Levy-Perdew virial relation for exchange: Li⁺ in one basis function

Conventions. Hartree atomic units: lengths in bohr, energies in hartree. n is the electron density, vx = δEx/δn the exchange potential. ∫ without limits runs over all space.

1. General statement

Scaled density: nγ(r) = γ³ n(γr). It keeps the electron number.

Premises:
(a) Ex[nγ] = γ Ex[n], with scaling about the origin O;
(b) Ex has a functional derivative vx;
(c) n vx r³ → 0 at large r, and no surface term arises at finite r.

Differentiate (a) at γ = 1. Since dnγ/dγ = 3n + r·∇n there,

Ex = ∫ vx (3n + r·∇n) d³r.

The bracket is ∇·(r n). Integration by parts gives

Ex = −∫ n r·∇vx d³r.

A constant added to vx drops out of both forms: its gradient is zero, and ∇·(r n) integrates to zero.

Change of origin. Measure position from a point a instead of O:

W(a) = −∫ n (r − a)·∇vx d³r = W(0) − a·F, with F = −∫ n ∇vx d³r.

F is the net exchange force. If F = 0, W is the same for every a. Conversely, if W is the same for every a, the choice a = F (as a vector of numbers) gives |F|² = 0. So W is independent of origin if and only if F = 0.

Translation invariance supplies F = 0. If Ex[n(r + b)] = Ex[n] for every b, the derivative at b = 0 gives ∫ vx ∇n d³r = 0, which is F = 0 after integration by parts.

2. The model

Li⁺ has Z = 3 and two electrons. Take them as a spin pair in one orbital, and let that orbital be one normalized exponential:

φ(r) = √(ζ³/π) e^(−ζr), n(r) = 2φ² = (2ζ³/π) e^(−2ζr).

Exchange acts between equal spins. Each spin has density n/2, so

Ex[n] = −(1/4) ∫∫ n(r) n(r′)/|r − r′| d³r d³r′ = −U/2,

where U is the Hartree energy. The derivative is vx = −vH/2, with vH(r) = ∫ n(r′)/|r − r′| d³r′. This functional scales linearly and is translation invariant.

Exponent. The kinetic energy is ζ², the nuclear attraction −2Zζ, and U + Ex = 5ζ/8 (from section 3). The minimum of

E(ζ) = ζ² − 2Zζ + 5ζ/8

lies at ζ = Z − 5/16 = 2.6875. The virial identity itself holds for every ζ > 0.

Potential. The charge inside radius r is

Q(r) = 2 [1 − e^(−2ζr) (1 + 2ζr + 2ζ²r²)].

Adding the outer shells,

vH(r) = Q(r)/r + ∫ from r to ∞ of 4πs n(s) ds = (2/r) [1 − e^(−2ζr) (1 + ζr)].

Hence

vx(r) = −(1/r) [1 − e^(−2ζr) (1 + ζr)], dvx/dr = Q(r)/(2r²).

3. Three routes to Ex

Route A, the energy itself. Ex is quadratic in n, so Ex = (1/2) ∫ n vx d³r. With ∫ n vx d³r = −5ζ/4,

Ex = −5ζ/8.

It follows that U = 5ζ/4 and U + Ex = 5ζ/8, as used above.

Route B, the gradient of the potential.

−∫ n r·∇vx d³r = −8ζ³ ∫ from 0 to ∞ of r e^(−2ζr) [1 − e^(−2ζr) (1 + 2ζr + 2ζ²r²)] dr
= −8ζ (1/4 − 1/16 − 1/16 − 3/64)
= −5ζ/8.

Route C, the gradient of the density. Here r·∇n = −2ζr n, and

3 ∫ n vx d³r = −15ζ/4,
∫ vx r·∇n d³r = +25ζ/8,
sum = −5ζ/8.

Numbers for the Li⁺ model, each route integrated separately:

A: −1.67969 hartree
B: −1.67969 hartree
C: −1.67969 hartree

In electronvolts, Ex = −45.71 eV.

Link to scaling. In this model nγ is the same density with ζ replaced by γζ. So Ex[nγ] = −5γζ/8, and its derivative at γ = 1 is Ex. Routes B and C calculate that derivative from vx.

Effect of a constant. Replace vx by vx + C. Route A then gives Ex + C, because the density holds two electrons. Routes B and C still give Ex.

4. Moving the origin

Put the reference point at distance b from the nucleus, and let u be the cosine of the angle between r and a. Then (r − a)·∇vx = (r − bu) dvx/dr. The term in u integrates to zero over angle, so W(a) = −5ζ/8 for every b. This is the case F = 0.

5. A counterexample with F ≠ 0

Linear scaling about O does not by itself make F vanish. Take the model functional

G[n] = −∫ n(r)/r d³r, with potential vG = −1/r,

where r is the distance from O. Substituting nγ gives G[nγ] = γ G[n]. But G singles out O and is not translation invariant.

Centre the density of section 2 at a point d, at distance d from O. Then

G = −vH(d) = −(2/d) [1 − e^(−2ζd) (1 + ζd)].

Virial about O: r·∇vG = 1/r, so W(0) = −∫ n/r d³r = G. The relation holds about the scaling centre.

Virial about the density's centre: write s = r − d. The angular average of 1/|s + d| is 1/d for s < d and 1/s for s > d. The average of s·∇(1/|s + d|) is therefore 0 inside and −1/s outside. This leaves

W(d) = −∫ from d to ∞ of 4πs n(s) ds = −2ζ e^(−2ζd) (1 + 2ζd),

where n(s) is the density at distance s from its centre.

The force F has size Q(d)/d² and points from the density's centre towards O. Thus −d·F = Q(d)/d, and

W(d) − G = Q(d)/d,

in agreement with the shift formula of section 1.

The two virial integrals nearly coincide at small d and separate as the density moves away from O: W(d) soon vanishes, while W(0) = G keeps a slow tail that approaches −2/d. Both are plotted against d, with the exponent held at the Li⁺ value ζ = 2.6875. The vertical gap between the curves is Q(d)/d, the change caused by moving the reference point from O to the density's centre.

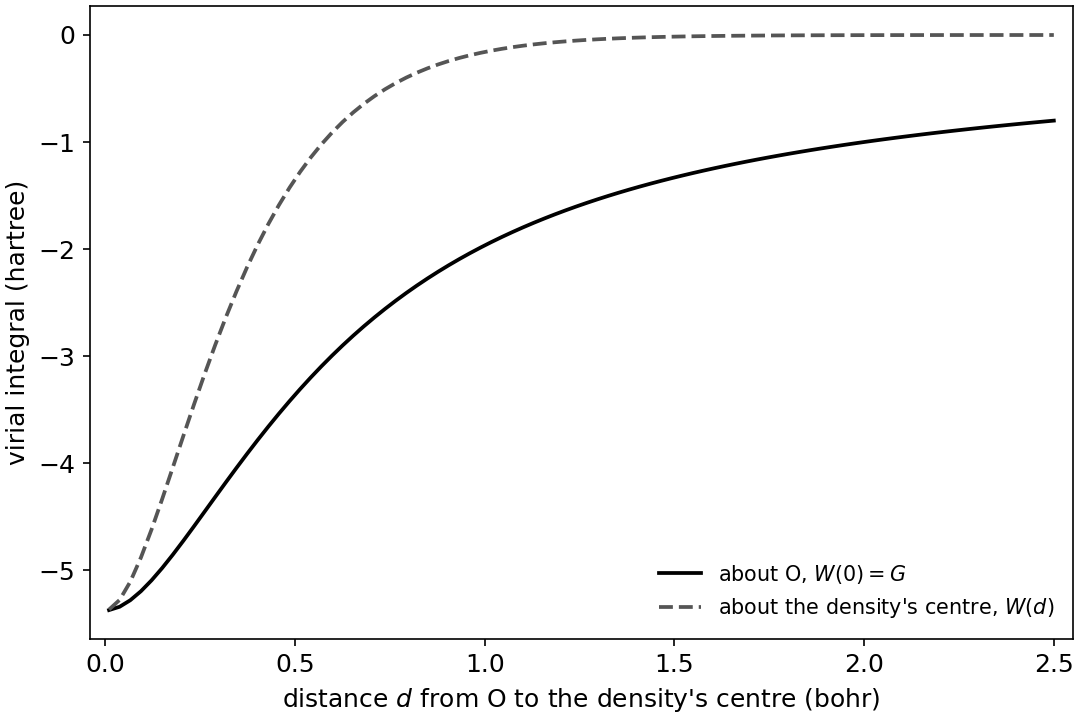

Take d = 1/ζ = 0.3721 bohr, with ζ from the Li⁺ model:

G = W(0) = −2ζ (1 − 2e^(−2)) = −3.9201 hartree
W(d) = −6ζ e^(−2) = −2.1823 hartree
W(d) − G = 2ζ (1 − 5e^(−2)) = 1.7379 hartree

6. Comparison with the general statement

Linear scaling about O gives the virial relation about O: both Ex and G obey it.

Zero net force gives independence of origin: Ex has it through translation invariance, while G lacks it for the displaced density.

For Ex of the two-electron model, both conditions hold, and

Ex = −∫ n r·∇vx d³r = ∫ vx (3n + r·∇n) d³r = −5ζ/8

for every exponent ζ > 0 and every choice of origin.